# Magnon-phonon anticrossing for waves along the magnetisation

## Statement

A cubic ferromagnet is magnetised to saturation along the cube axis [100], called $z$. Plane waves travel along the same axis. Let $M_s$ be the saturation magnetisation, $\rho$ the density, $c_{44}$ the shear modulus, $c_t=\sqrt{c_{44}/\rho}$ the shear velocity, $b_2$ the magnetoelastic shear constant, and $\gamma>0$ the gyromagnetic ratio. The uncoupled magnon has angular frequency $\omega_m(k)>0$.

The shear eigenmodes are circular. Label by $s=+1$ the wave whose displacement rotates with the magnetic precession (from $x$ to $y$) and by $s=-1$ the opposite one. For $\omega>0$,

$$(\omega^2-c_t^2k^2)(\omega-s\,\omega_m)=s\,\frac{\gamma b_2^2k^2}{\rho M_s}. \tag{1}$$

Both senses feel the coupling, but the uncoupled phonon and magnon lines can cross only for $s=+1$. With the abbreviation

$$\omega_b=\frac{\gamma b_2^2}{c_{44}M_s}, \tag{2}$$

the consequences are:

- **Anticrossing.** Where $c_tk_0=\omega_m(k_0)=\omega_0$, the two $s=+1$ branches are separated at fixed $k_0$, to leading order in $b_2$, by
$$\Delta\omega=\sqrt{2\omega_b\omega_0}=\sqrt{\frac{2\gamma b_2^2\omega_0}{c_{44}M_s}}. \tag{3}$$
- **Acoustic Faraday rotation.** Away from the crossing, for $\omega_b\ll|\omega-\omega_m|$ and $\omega_b\omega\ll(\omega-\omega_m)^2$, the plane of a linearly polarised shear wave travelling along $+z$ turns per unit length by
$$\theta'=\frac{\omega_b\,\omega^2}{2c_t(\omega^2-\omega_m^2)}, \tag{4}$$
counted positive from $x$ to $y$, with $\omega_m$ taken at $k=\omega/c_t$.

## Common starting point

Write $\mathbf M=M_s\mathbf m$ with $m_z\approx1$ and small $m_x,m_y$. The magnetoelastic shear energy density is $2b_2\sum_{i<j}m_im_je_{ij}$, with $e_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$. For transverse displacements depending on $z$ alone, the potential energy density to second order is

$$\mathcal F=\sum_{i=x,y}\left[\tfrac12M_sB_0m_i^2+A(\partial_zm_i)^2+\tfrac12c_{44}(\partial_zu_i)^2+b_2m_i\partial_zu_i\right]. \tag{5}$$

Here $A$ is the exchange stiffness, and $B_0>0$ combines the static internal field and the anisotropy field. The wave creates no dipolar field, because $\nabla\cdot\mathbf m=0$ in this order. The uncoupled magnon frequency is $\omega_m=\gamma(B_0+2Ak^2/M_s)$, as the first derivation confirms.

## First derivation: classical equations of motion

**Dispersion.** The torque equation is $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B$, with transverse effective field $B_i=-M_s^{-1}\delta\mathcal F/\delta m_i$. With $m_+=m_x+im_y$, and likewise for $u_+$ and $B_+$, its linear part is $\dot m_+=-i\gamma B_+$. Inserting (5),

$$\dot m_+=i\gamma\left(B_0-\frac{2A}{M_s}\partial_z^2\right)m_++\frac{i\gamma b_2}{M_s}\partial_zu_+. \tag{6}$$

The shear stress $c_{44}\partial_zu_i+b_2m_i$ gives

$$\rho\ddot u_+=c_{44}\partial_z^2u_++b_2\partial_zm_+. \tag{7}$$

Let both fields vary as $e^{i(\omega t-kz)}$. A positive $\omega$ then means rotation from $x$ to $y$. Without coupling, (6) gives $\omega=\omega_m$, so the precession has this sense. With coupling,

$$(\omega-\omega_m)m_+=-\frac{ik\gamma b_2}{M_s}u_+,\qquad
\rho(\omega^2-c_t^2k^2)u_+=ikb_2m_+. \tag{8}$$

Eliminating the amplitudes gives (1) for $s=+1$. A negative $\omega$ describes the opposite rotation. Replacing $\omega$ by $-\omega$ gives (1) for $s=-1$.

**Gap.** Since $\gamma b_2^2/(\rho M_s)=\omega_bc_t^2$, equation (1) at $k_0$ becomes

$$(\omega-\omega_0)^2(\omega+\omega_0)=\omega_b\omega_0^2.$$

For $\omega_b\ll\omega_0$, the two roots near $\omega_0$ follow from $\omega+\omega_0\approx2\omega_0$. They are $\omega_0\pm\sqrt{\omega_b\omega_0/2}$, and their difference is (3).

**Rotation.** Solving (1) for the wavenumber at fixed $\omega$,

$$k_s=\frac{\omega}{c_t}\left(1+\frac{s\,\omega_b}{\omega-s\omega_m}\right)^{-1/2}. \tag{9}$$

Here $\omega_m$ belongs to the same $k_s$. To first order in $\omega_b$ it may be evaluated at $\omega/c_t$. Superpose equal amplitudes of both senses:

$$e^{i(\omega t-k_+z)}+e^{-i(\omega t-k_-z)}
=2e^{i(k_--k_+)z/2}\cos\left(\omega t-\frac{k_++k_-}{2}z\right).$$

The displacement oscillates along a line at angle $(k_--k_+)z/2$ to $x$. Expanding (9),

$$\theta'=\frac{k_--k_+}{2}=\frac{\omega\omega_b}{4c_t}\left(\frac1{\omega+\omega_m}+\frac1{\omega-\omega_m}\right),$$

which is (4). Reversing the propagation changes the signs of both wavenumbers and of the displacement along $z$. The angle about $\mathbf M$ is therefore unchanged, and the rotation adds up on a return trip.

## Second derivation: coupled bosons

**Magnons.** With angular momentum density $-\mathbf M/\gamma$, the angular momentum commutators give

$$[M_x(\mathbf r),M_y(\mathbf r')]=-i\hbar\gamma M_z\,\delta(\mathbf r-\mathbf r').$$

Replace $M_z$ by $M_s$, the lowest order of the Holstein–Primakoff expansion. In a volume $V$ the commutator is satisfied by

$$m_x-im_y=\sqrt{\frac{2\hbar\gamma}{M_sV}}\sum_ka_ke^{ikz},\qquad[a_k,a_{k'}^\dagger]=\delta_{kk'}.$$

The magnetic part of (5) becomes $\sum_k\hbar\omega_ma_k^\dagger a_k$, apart from a constant.

**Phonons.** Let $\Omega=c_t|k|$, and let $x_k,y_k$ annihilate phonons polarised along $x$ and $y$. The combinations $p_k=(x_k-iy_k)/\sqrt2$ and $q_k=(x_k+iy_k)/\sqrt2$ are independent bosons, and

$$u_x-iu_y=\sum_k\sqrt{\frac{\hbar}{\rho V\Omega}}\,(p_k+q_{-k}^\dagger)e^{ikz}.$$

Since $p_k$ evolves as $e^{-i\Omega t}$, the $p$ phonon rotates with the precession and the $q$ phonon against it.

**Coupling.** The last term of (5) is $\tfrac12b_2(m_x+im_y)\partial_z(u_x-iu_y)$ plus its Hermitian conjugate. Integration over $V$ yields

$$\frac H\hbar=\sum_k\left[\omega_ma_k^\dagger a_k+\Omega(p_k^\dagger p_k+q_k^\dagger q_k)+\left(ig\,a_k^\dagger(p_k+q_{-k}^\dagger)+\text{h.c.}\right)\right],$$

$$g=b_2k\sqrt{\frac{\gamma}{2\rho M_s\Omega}}. \tag{10}$$

**Dispersion.** For time dependence $e^{-i\omega t}$, the Heisenberg equations read

$$\omega\begin{pmatrix}a_k\\p_k\\q_{-k}^\dagger\end{pmatrix}=
\begin{pmatrix}\omega_m&ig&ig\\-ig&\Omega&0\\ig&0&-\Omega\end{pmatrix}
\begin{pmatrix}a_k\\p_k\\q_{-k}^\dagger\end{pmatrix}.$$

The vanishing determinant is

$$(\omega-\omega_m)(\omega^2-\Omega^2)=2\Omega g^2=\frac{\gamma b_2^2k^2}{\rho M_s}. \tag{11}$$

This is (1) for $s=+1$. Its negative-frequency root describes the $q$ phonon, and $\omega\to-\omega$ gives $s=-1$.

**Gap.** Near the crossing, the third row gives $q_{-k}^\dagger=ig\,a_k/(\omega+\Omega)$, which is small compared with $a_k$ when $|g|\ll\Omega$. Dropping it leaves a Hermitian two-by-two matrix with eigenvalues

$$\omega_\pm=\frac{\omega_m+\Omega}2\pm\sqrt{\left(\frac{\omega_m-\Omega}2\right)^2+g^2}.$$

At $\omega_m=\Omega=\omega_0$ the separation is $2|g|$. Since $g^2=\omega_b\Omega/2$, this is (3).

**Rotation.** Away from the crossing, expanding (11) about $\omega=\Omega$ and $\omega=-\Omega$ gives the phonon frequency shifts

$$\delta\omega_+=\frac{g^2}{\Omega-\omega_m},\qquad\delta\omega_-=-\frac{g^2}{\Omega+\omega_m}.$$

At fixed frequency, the corresponding wavenumber shifts for propagation along $+z$ are $-\delta\omega_\pm/c_t$ to first order in $g^2$. Hence

$$\theta'=\frac{\delta\omega_+-\delta\omega_-}{2c_t}=\frac{\Omega g^2}{c_t(\Omega^2-\omega_m^2)}.$$

Setting $\Omega=\omega$ and $g^2=\omega_b\omega/2$ reproduces (4).

## Microwave example

Consider a model cubic magnetic insulator. All its material parameters are assumed: $\rho$ = 5000 kg/m³, $c_{44}$ = 80 GPa, $M_s$ = 150 kA/m, $b_2$ = 700 kJ/m³, $A$ = 4.00 pJ/m and $\gamma=e/m_e$.

Let the crossing lie at 3 GHz. The wavelength there is 1.33 µm, and the condition $\omega_m(k_0)=\omega_0$ requires $B_0$ = 106 mT. The results, divided by $2\pi$ where they are angular frequencies, are:

| Quantity | Value |
|---|---|
| $\omega_b/2\pi$ | 1.14 MHz |
| Gap from (3) | 82.8 MHz |
| Separation of the roots of (1) at $k_0$ | 82.8 MHz |

With the same $B_0$, a shear wave at 4 GHz has $\omega>\omega_m$. Equation (4) gives a positive rotation of 120 degrees per millimetre.

The two coupled $s=+1$ branches from (1) are compared with the uncoupled magnon and phonon lines near $k_0$, for the same material parameters and $B_0$ = 106 mT. The uncoupled lines cross at $k_0$, whereas the branches stay 82.8 MHz apart there. With increasing $k$, the lower branch passes from the phonon line towards the magnon line, and the upper branch does the reverse.

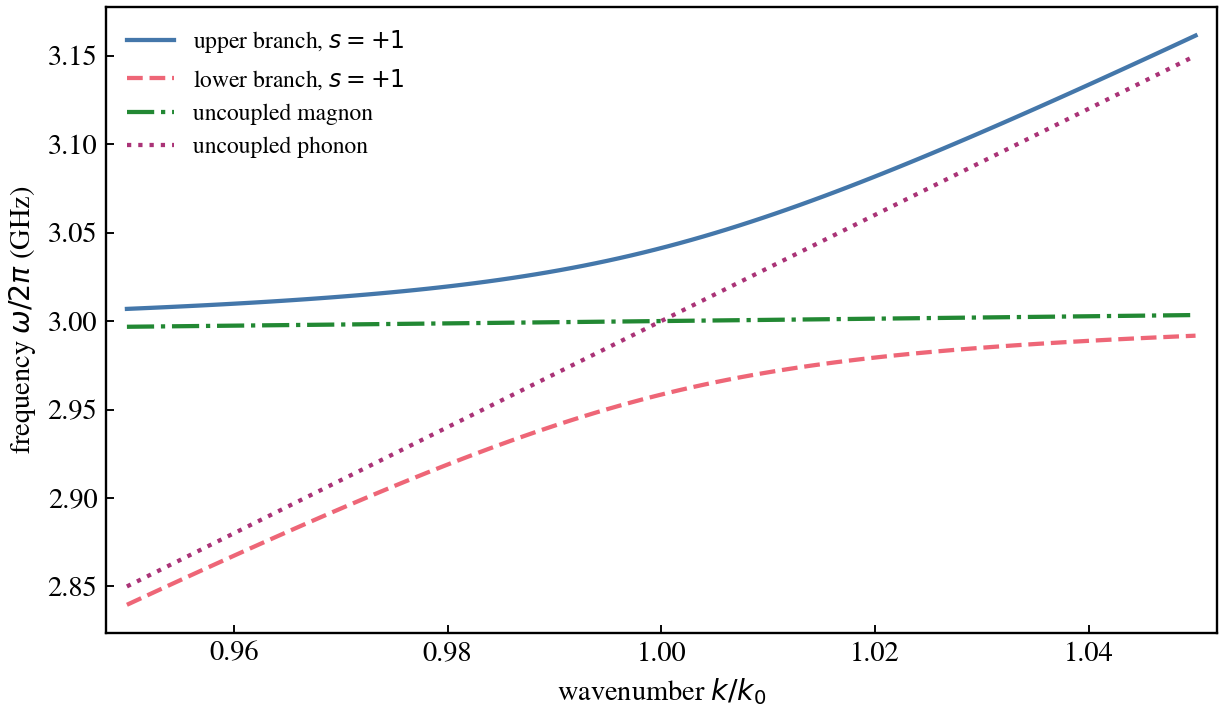

## What each route assumes

Both routes use the energy (5): a uniformly magnetised bulk continuum, small amplitudes, no damping, and no coupling to local lattice rotation. Both obtain (3) for $\omega_b\ll\omega_0$ and (4) for $\omega_b\ll|\omega-\omega_m|$ and $\omega_b\omega\ll(\omega-\omega_m)^2$.

- **The classical route** assumes the torque equation with fixed $|\mathbf M|$ and Newton's law for the displacement. It uses no quantisation.
- **The boson route** assumes canonical commutators for the displacement and angular momentum commutators for the magnetisation, with $M_z$ replaced by $M_s$. It uses no torque equation. Planck's constant cancels from the mode frequencies because $H$ is quadratic.